# Heat from a TiN strip into its oxide

Dear Ines,

Your heater is a TiN strip of width $w$ on an oxide film, with a waveguide buried below it. How much power it needs depends on how heat spreads sideways in the oxide, and for an isothermal strip this spreading can be calculated in closed form. I have set it out as a problem with its solution.

## Problem

A TiN strip 2 µm wide and 200 µm long lies on 4 µm of oxide. The oxide rests on a substrate. A waveguide core runs below the centre line of the strip, at depth $d$ = 2 µm under the oxide surface, and carries light of vacuum wavelength $\lambda$ = 1550 nm. The heater dissipates $P$ = 20 mW in steady state.

Two material parameters are assumed for this model: an oxide conductivity $\kappa$ = 1.4 W/(m K), and a temperature coefficient of the effective index $\beta$ = 2 × 10⁻⁴ K⁻¹.

The premises are:

- The strip is isothermal and has no thickness, and its contact with the oxide has no thermal resistance.
- The oxide surface beside the strip is adiabatic, and all the heat leaves through the oxide.
- The substrate surface is isothermal, at temperature $T_0$.
- $\kappa$ is constant, and the temperature doesn't vary along the strip.
- The core doesn't disturb the temperature field, and its effective index changes by $\beta$ times the temperature rise at its centre.

Find

1. the thermal conductance $g$ per unit length of strip, and compare it with the one-dimensional estimate $\kappa w/h$ and with the wide-strip limit;
2. the temperature rise of the heater;
3. the temperature rise at the core and the optical phase shift;
4. the power $P_\pi$ for a phase shift of $\pi$, and a lower bound on it for all strip widths.

## Solution

### Setting up the field

Let $x$ run across the strip from its centre and $y$ downwards from the oxide surface, so that the oxide fills $0<y<h$. Write the temperature as $T=T_0+\Delta T\,\theta(x,y)$, where $\Delta T$ is the rise of the strip. In steady state $\theta$ obeys Laplace's equation, with

- $\theta=1$ on $y=0,\ |x|<w/2$;
- $\partial\theta/\partial y=0$ on $y=0,\ |x|>w/2$;
- $\theta=0$ on $y=h$.

The bounded solution of this problem is unique, so any bounded function that meets the conditions is the answer. TiN enters through the width of an isothermal contact alone, and none of its material constants is needed.

### Two conformal maps

With $z=x+iy$, take first

$$t=\tanh\frac{\pi z}{2h}.$$

This sends the oxide layer to the upper half-plane. The surface $y=0$ becomes $-1<t<1$. On $y=h$ the function becomes $\coth(\pi x/2h)$, so the substrate surface becomes $|t|>1$. The strip becomes $|t|<k$, with

$$k=\tanh\frac{\pi w}{4h},\qquad k'=\sqrt{1-k^2}.$$

The second map turns the half-plane into a rectangle:

$$u=a+ib=\int_0^{t/k}\frac{ds}{\sqrt{(1-s^2)(1-k^2s^2)}}.$$

I use the complete elliptic integral as a function of the modulus,

$$K(k)=\int_0^1\frac{ds}{\sqrt{(1-s^2)(1-k^2s^2)}}.$$

If your software takes the parameter $m$ instead, enter $m=k^2$.

Now follow $u$ along the boundary to the right of the centre.

- **Strip, $0<s<1$.** The integrand is real. So $b=0$, and $a$ grows from 0 to $K(k)$.
- **Free surface, $1<s<1/k$.** Passing above $s=1$ gives the integrand a factor $i$. So $a$ stays at $K(k)$, and $b$ grows by
$$\int_1^{1/k}\frac{ds}{\sqrt{(s^2-1)(1-k^2s^2)}}=K(k').$$
The substitution $s=(1-k'^2r^2)^{-1/2}$ turns this integral into the definition of $K(k')$.
- **Substrate, $s>1/k$.** A second factor $i$ makes the integrand real again. So $b$ stays at $K(k')$.

The left half follows by reflection, with $a\to-a$ and $b\to b$. Therefore

$$\theta=1-\frac{b}{K(k')}$$

is 1 on the strip and 0 on the substrate. On the free surface $a$ is constant, so the Cauchy–Riemann equation $\partial b/\partial y=\partial a/\partial x$ gives $\partial\theta/\partial y=0$ there. As the imaginary part of an analytic function, $b$ is harmonic. All the conditions are met.

### 1. Conductance

The heat leaving the strip per unit length is

$$-\kappa\,\Delta T\int_{-w/2}^{w/2}\frac{\partial\theta}{\partial y}\,dx=\frac{\kappa\,\Delta T}{K(k')}\int_{-w/2}^{w/2}\frac{\partial a}{\partial x}\,dx=\kappa\,\Delta T\,\frac{2K(k)}{K(k')}.$$

Division by $\Delta T$ gives

$$\boxed{\,g=2\kappa\,\frac{K(k)}{K(k')},\qquad k=\tanh\frac{\pi w}{4h}\,}$$

For your strip $k$ = 0.3737 and $k'$ = 0.9276, so $K(k)$ = 1.630 and $K(k')$ = 2.422. Then

$g$ = 2 × 1.4 W/(m K) × 1.630 / 2.422 = **1.88 W/(m K)**.

The one-dimensional estimate is $\kappa w/h$ = 0.700 W/(m K), which is 37% of $g$. The rest of $g$ comes from sideways spreading.

For a wide strip $k'=1/\cosh(\pi w/4h)$ tends to zero. Then $K(k')\to\pi/2$, and $K(k)-\ln(4/k')\to0$. Since $\ln(4/k')=\ln[4\cosh(\pi w/4h)]$ approaches $\pi w/4h+\ln2$, the conductance approaches

$$g_{\text{wide}}=\kappa\left(\frac{w}{h}+\frac{4\ln2}{\pi}\right).$$

At your dimensions this gives 1.94 W/(m K), which is 2.7% above $g$.

### 2. Heater temperature

The power per unit length is $P/L$, so

$\Delta T=P/(gL)$ = 20 mW / (1.88 W/(m K) × 200 µm) = **53.1 K**.

### 3. Core temperature and phase

Below the centre of the strip $z=iy$, and $t=i\tan(\pi y/2h)$ is imaginary. Put $s=i\tan\varphi$ in the integral for $u$. At depth $d$ this gives

$$b=\int_0^{\varphi_d}\frac{d\varphi}{\sqrt{1-k'^2\sin^2\varphi}},\qquad \tan\varphi_d=\frac1k\tan\frac{\pi d}{2h}.$$

Here $\varphi_d$ = 1.213 rad and $b$ = 1.558. The core therefore receives the fraction

$\theta_d=1-b/K(k')$ = 1 − 1.558 / 2.422 = 0.357

of the heater's rise. Its own rise is 0.357 × 53.1 K = **18.9 K**.

The phase shift over the heated length is

$$\Phi=\frac{2\pi L}{\lambda}\,\beta\,\theta_d\,\Delta T .$$

With $L/\lambda$ = 129 and $\beta\theta_d\Delta T$ = 0.00378, it is $\Phi$ = **3.07 rad**.

### 4. Power for a phase shift of π

Insert $\Delta T=P/(gL)$ and set $\Phi=\pi$. The length cancels:

$$P_\pi=\frac{\lambda g}{2\beta\theta_d}.$$

$P_\pi$ = 1550 nm × 1.88 W/(m K) / (2 × 2 × 10⁻⁴ K⁻¹ × 0.357) = **20.5 mW**.

In this model a longer heater leaves $P_\pi$ unchanged and lowers the heater temperature at that power, as $1/L$.

For the bound, consider a line source on the surface at $x'$ that delivers unit power per unit length. Its temperature field is

$$G=-\frac1{\pi\kappa}\ln\left|\tanh\frac{\pi(z-x')}{4h}\right|.$$

It vanishes on $y=h$, where the modulus of the hyperbolic tangent is 1. It has no normal gradient on the surface away from the source. Close to the source it behaves as $-(\pi\kappa)^{-1}\ln|z-x'|$ plus a constant, which carries unit power through a small half-circle. At the core, $z=id$, it becomes

$$G_d(x')=\frac1{2\pi\kappa}\ln\frac{\cosh(\pi x'/2h)+\cos(\pi d/2h)}{\cosh(\pi x'/2h)-\cos(\pi d/2h)}.$$

For $0<d<h$ the cosine is positive, so $G_d$ is largest at $x'=0$, where it equals $(\pi\kappa)^{-1}\ln\cot(\pi d/4h)$. The strip is a row of such sources with positive strengths. Its core rise per unit power per length, $\theta_d/g$, therefore stays below this maximum at every width, and

$$P_\pi>\frac{\pi\kappa\lambda}{2\beta\,\ln\cot(\pi d/4h)}.$$

The right-hand side is **19.3 mW**. Your strip needs 5.9% more than that. Narrowing the strip at this depth and oxide thickness can save no more than this excess. It also makes the heater hotter at a given power, because $K(k)/K(k')$ falls as $k$ falls.

How strongly does $P_\pi$ depend on the width of the strip? The plot shows it against $w$ for 4 µm of oxide and a core depth of 2 µm, with the wavelength and material parameters of the problem. For narrow strips the curve lies close to the lower bound and is nearly flat, while strips much wider than yours need clearly more power.

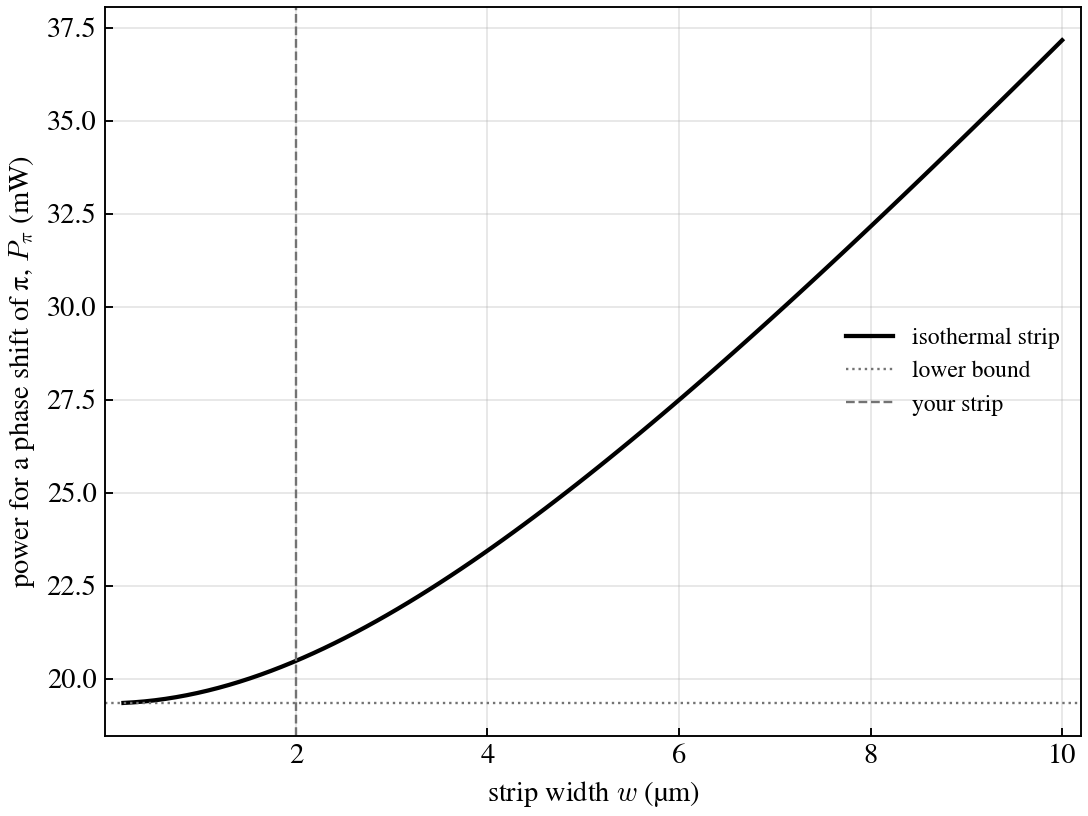

### A check with line sources

The same line sources test the mapped temperature field at three points. The mapped field gives the strip a source strength $\kappa\,\Delta T\,(\partial a/\partial x)/K(k')$ per unit width. With $\tanh(\pi x'/2h)=k\sin\psi$, one has $da=d\psi/\sqrt{1-k^2\sin^2\psi}$, and the temperature is

$$\theta(z)=\frac{\kappa}{K(k')}\int_{-\pi/2}^{\pi/2}\frac{G\big(z;x'(\psi)\big)\,d\psi}{\sqrt{1-k^2\sin^2\psi}}.$$

Numerical integration for your dimensions gives $\theta$ = 1.0000 at the centre of the strip and 1.0000 at its edge, where the boundary condition demands 1. At the core it gives 0.35663, against 0.35663 from part 3.

Tomas